# One copper atom, five turns

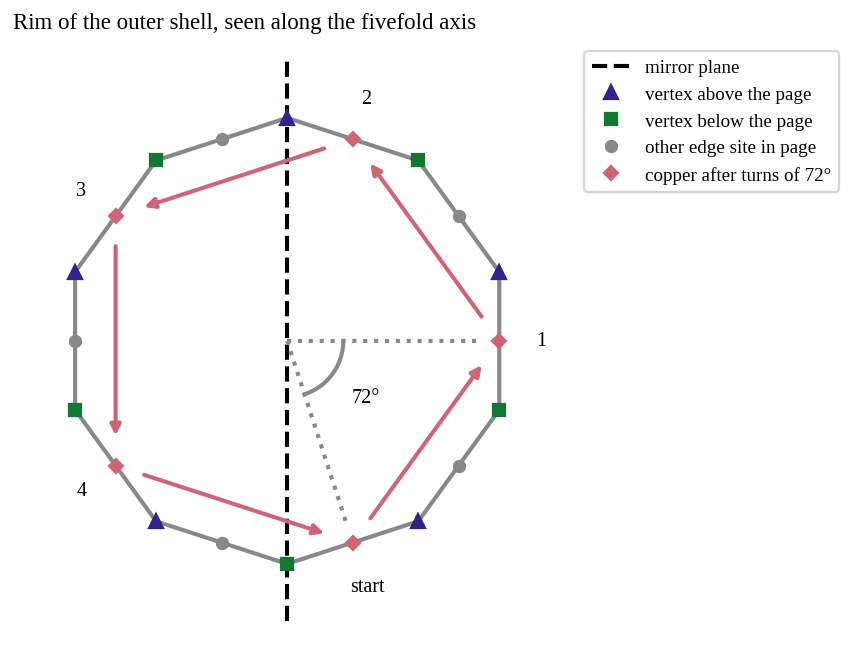

A copper atom replaces one silver atom on the rim of a 55-atom icosahedral cluster. This geometric sketch follows it as the whole cluster is turned in steps of 72°; the atom itself does not hop. Angles run anticlockwise from the right-hand dotted line, read to about 5°.

| Stop | Copper | Its image in the mirror plane |
|---|---:|---:|
| start | 290° | 250° |
| 1 | 0° | 180° |
| 2 | 70° | 110° |
| 3 | 145° | 35° |
| 4 | 215° | 325° |

Every image falls on a grey circle, about midway between two copper stops. The fifth turn closes the loop, so further turns never reach a grey site.

The vertices show what separates the two sets. From any diamond, move anticlockwise to the next vertex and note its marker. Do the same from a grey circle. Turning the cluster about this axis preserves that order; the mirror reverses it.

In the perfect icosahedron, rotations about other axes still link all ten sites. Stretch the cluster slightly along the viewing axis and those links are lost. Copper on a diamond and copper on a circle then make left- and right-handed versions of one cluster, with equal energy.